\section*{Coercive-field limit of the FeFET memory window}

\paragraph{The result.} For a saturated loop that is symmetric, no charge trapping and nearly zero charge at threshold, the two threshold voltages of a ferroelectric transistor differ by
\begin{equation}
W = 2E_c t_F ,
\label{eq:result}
\end{equation}
where $E_c$ is the coercive field and $t_F$ the ferroelectric thickness. The equality is the limit of zero threshold charge. The interlayer capacitance does not appear.

\paragraph{Beside ``no charge trapping'': the voltage balance.} From gate to channel lie the ferroelectric, an interlayer of capacitance $C_I$ per area, and the semiconductor. The field $E$ in the ferroelectric and the displacement $D$ count as positive when they point from gate to channel. With no trapped or fixed charge at the interfaces and no leakage, $D$ is the same in both layers, and the total semiconductor charge per area is $-D$. Let $V$ be the applied gate voltage minus the work-function difference, gate less semiconductor, divided by $q$. Let $\psi(D)$ be the surface potential, an increasing function with $\psi(0)=0$. Then
\begin{equation}
V = t_F E + u(D), \qquad u(D) = \frac{D}{C_I} + \psi(D).
\label{eq:balance}
\end{equation}

\paragraph{Beside ``saturated loop'': which curve is followed.} An upward sweep starts from negative saturation and follows the branch $D_\uparrow(E)$. A downward sweep starts from positive saturation and follows $D_\downarrow(E)$. Both branches increase strictly, and the loop is symmetric:
\begin{equation}
D_\downarrow(E) = -D_\uparrow(-E), \qquad D_\uparrow(E_c) = 0 .
\label{eq:loop}
\end{equation}
Here $E_c$ is the zero of $D$. At that field the polarisation $P=D-\varepsilon_0E$ equals $-\varepsilon_0E_c$, so a coercive field read from the zero of $P$ is a different quantity.

The interlayer does not push the ferroelectric off its branch. Along either branch
\begin{equation}
\frac{dV}{dE} = t_F + u'(D)\,\frac{dD}{dE} > 0 ,
\label{eq:monotone}
\end{equation}
so a monotonic gate sweep gives a monotonic field, and each $V$ fixes one state on each branch.

\paragraph{Beside ``threshold'': what is held fixed.} Threshold means a chosen displacement $D_t$, the same for both sweeps. The upward sweep reaches it at $V_\uparrow$ and the downward sweep at $V_\downarrow$. The window is $W=V_\uparrow-V_\downarrow$.

\paragraph{A stack for the numbers.} Take a model gate stack with 20 nm of Hf$_{0.5}$Zr$_{0.5}$O$_2$ at 300 K. Its branches are modelled by
\begin{equation}
D_\uparrow(E) = \varepsilon_0\varepsilon_b E + P_s\tanh\frac{E-E_0}{\delta}, \qquad
E_0 = E_c + \delta\,\mathrm{artanh}\frac{\varepsilon_0\varepsilon_b E_c}{P_s},
\label{eq:model}
\end{equation}
where the choice of $E_0$ makes $D_\uparrow(E_c)=0$. The assumed parameters are $E_c$ = 0.1 V/nm, $\delta$ = 0.03 V/nm, $P_s$ = 0.1 C/m$^2$ and $\varepsilon_b$ = 25. The interlayer has an assumed thickness of 2 nm and an assumed relative permittivity of 25. The model channel obeys
\begin{equation}
\psi(D) = \frac{2k_BT}{q}\,\mathrm{arsinh}\frac{D}{Q_0},
\label{eq:channel}
\end{equation}
with an assumed charge scale $Q_0$ = 2 × 10⁻⁷ C/m$^2$. All voltages below belong to this model.

\paragraph{Wrong attempt: the conclusion of this comment is false.} Take both branches at one gate voltage $V$. Let $E_1,D_1$ be the state on the upward branch and $E_2,D_2$ the state on the downward branch. Subtracting the two balances gives
\begin{equation}
t_F(E_1-E_2) = \frac{D_2-D_1}{C_I} + \psi(D_2)-\psi(D_1).
\label{eq:equalV}
\end{equation}
The two memory states differ by this ferroelectric voltage, so it is taken as the window:
\begin{equation}
W_{\mathrm{wrong}}(V) = t_F(E_1-E_2) \qquad \text{(wrong)}.
\label{eq:wrong}
\end{equation}
At $V=0$ the symmetry of the loop and of this channel gives $E_1=-E_2=E_*$, where $E_*$ solves
\begin{equation}
t_F E_* = u\bigl(D_\downarrow(-E_*)\bigr).
\label{eq:star}
\end{equation}
The wrong answer is $2t_FE_*$ = 2.69 V, and it appears to depend on the interlayer.

\paragraph{The symptom.} The supposed window changes with the gate voltage at which the branches are compared. It is 2.69 V at $V=0$ but 2.40 V at $V$ = 1 V. The separation of two threshold voltages contains no such third voltage.

A limiting case shows the same fault. Replace the interlayer and channel by a metal plate, so that $u=0$. Equation~\eqref{eq:equalV} then gives zero at every $V$. Yet $D$ passes through zero at $V=+E_ct_F$ on the upward sweep and at $V=-E_ct_F$ on the downward sweep, a separation of $2E_ct_F$.

\paragraph{The faulty line.} Equation~\eqref{eq:equalV} is correct; the fault is \eqref{eq:wrong}. A difference of ferroelectric voltages equals a difference of gate voltages when $u(D)$ is the same in both states, and that requires equal $D$. At $V=0$ the compared states instead have $D$ = −0.0717 C/m$^2$ and $D$ = 0.0717 C/m$^2$. They do not share a threshold charge.

\paragraph{The mended derivation.} Hold the charge fixed and let the gate voltage differ. Write $E_\uparrow(D)$ and $E_\downarrow(D)$ for the inverses of the two branches. At threshold
\begin{equation}
V_\uparrow = t_FE_\uparrow(D_t)+u(D_t), \qquad
V_\downarrow = t_FE_\downarrow(D_t)+u(D_t).
\label{eq:thresholds}
\end{equation}
The interlayer voltage and the surface potential cancel together:
\begin{equation}
W = t_F\bigl[E_\uparrow(D_t)-E_\downarrow(D_t)\bigr]
  = t_F\bigl[E_\uparrow(D_t)+E_\uparrow(-D_t)\bigr].
\label{eq:mended}
\end{equation}
The second form uses \eqref{eq:loop}, which implies $E_\downarrow(D)=-E_\uparrow(-D)$. For $D_t\to0$ both terms in the bracket tend to $E_c$, and \eqref{eq:result} follows. The cancellation of $C_I$ comes before this limit, so it holds at any shared $D_t$ that both branches reach.

\paragraph{Beside ``nearly zero charge'': how near.} Expand the inverse branch about $D=0$, with derivatives of $D_\uparrow$ taken with respect to $E$ at $E_c$. The terms odd in $D_t$ cancel in \eqref{eq:mended}, leaving
\begin{equation}
W = 2E_ct_F - t_F\,\frac{D_\uparrow''(E_c)}{\bigl[D_\uparrow'(E_c)\bigr]^3}\,D_t^2 + O(D_t^4).
\label{eq:second}
\end{equation}
For an assumed $D_t$ = 0.001 C/m$^2$, the quadratic term changes the model window by −0.0240 mV.

\paragraph{The size of the error.} The direction of the error at $V=0$ follows from \eqref{eq:balance}. On the downward branch, $E=-E_c$ corresponds to $V=-E_ct_F<0$, while $E=0$ corresponds to $V=u(D_\downarrow(0))>0$. The state at $V=0$ therefore lies between them, so $0<E_*<E_c$ and
\begin{equation}
W_{\mathrm{wrong}}(0)-W = -2t_F(E_c-E_*) < 0 .
\label{eq:error}
\end{equation}
For the 20 nm layer, the results at equal gate voltage $V=0$ and at equal charge $D_t\to0$ are:

\begin{center}
\begin{tabular}{lcc}
Interlayer thickness & Equal gate voltage (wrong) & Equal charge \\
\hline
2 nm & 2.69 V & 4 V \\
4 nm & 3.23 V & 4 V
\end{tabular}
\end{center}

With the 2 nm interlayer, the slip changes the answer by −1.31 V, an underestimate of 32.7\% relative to the correct window. Doubling the interlayer thickness changes the wrong answer and leaves $2E_ct_F$ unchanged.

Equal charge and equal gate voltage are a horizontal and a vertical cut through the same model loops, drawn here as $D$ against $V$ for interlayers of 2 nm and 4 nm, with the 20 nm ferroelectric at 300 K and all other parameters as above. Along $D=0$ the upward and downward branches lie 4 V apart for both interlayers. Along $V=0$ they have displacements of opposite sign, whose size depends on the interlayer.

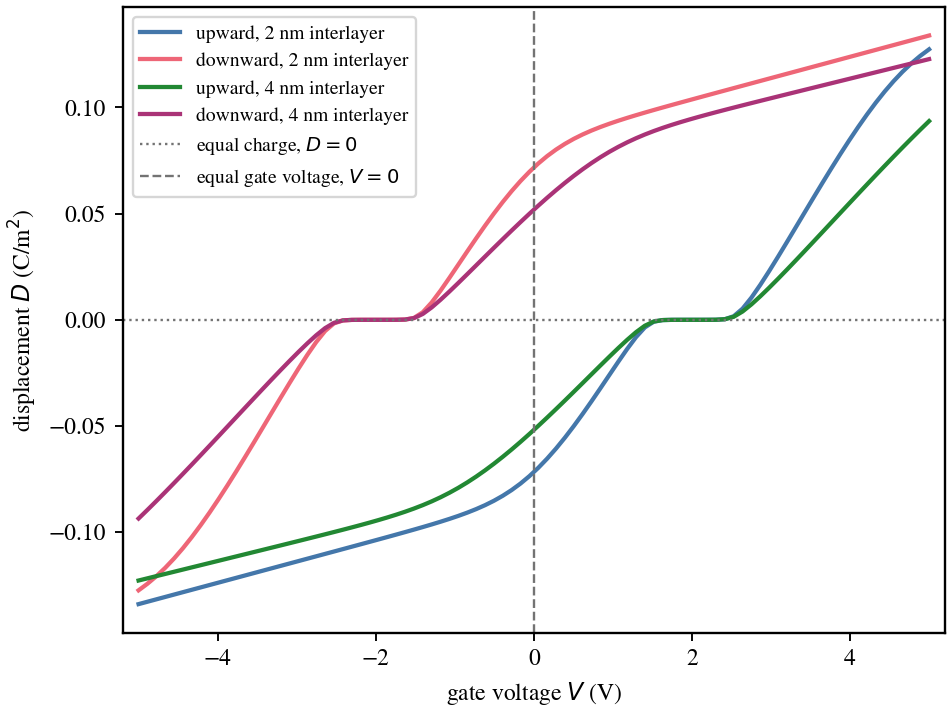

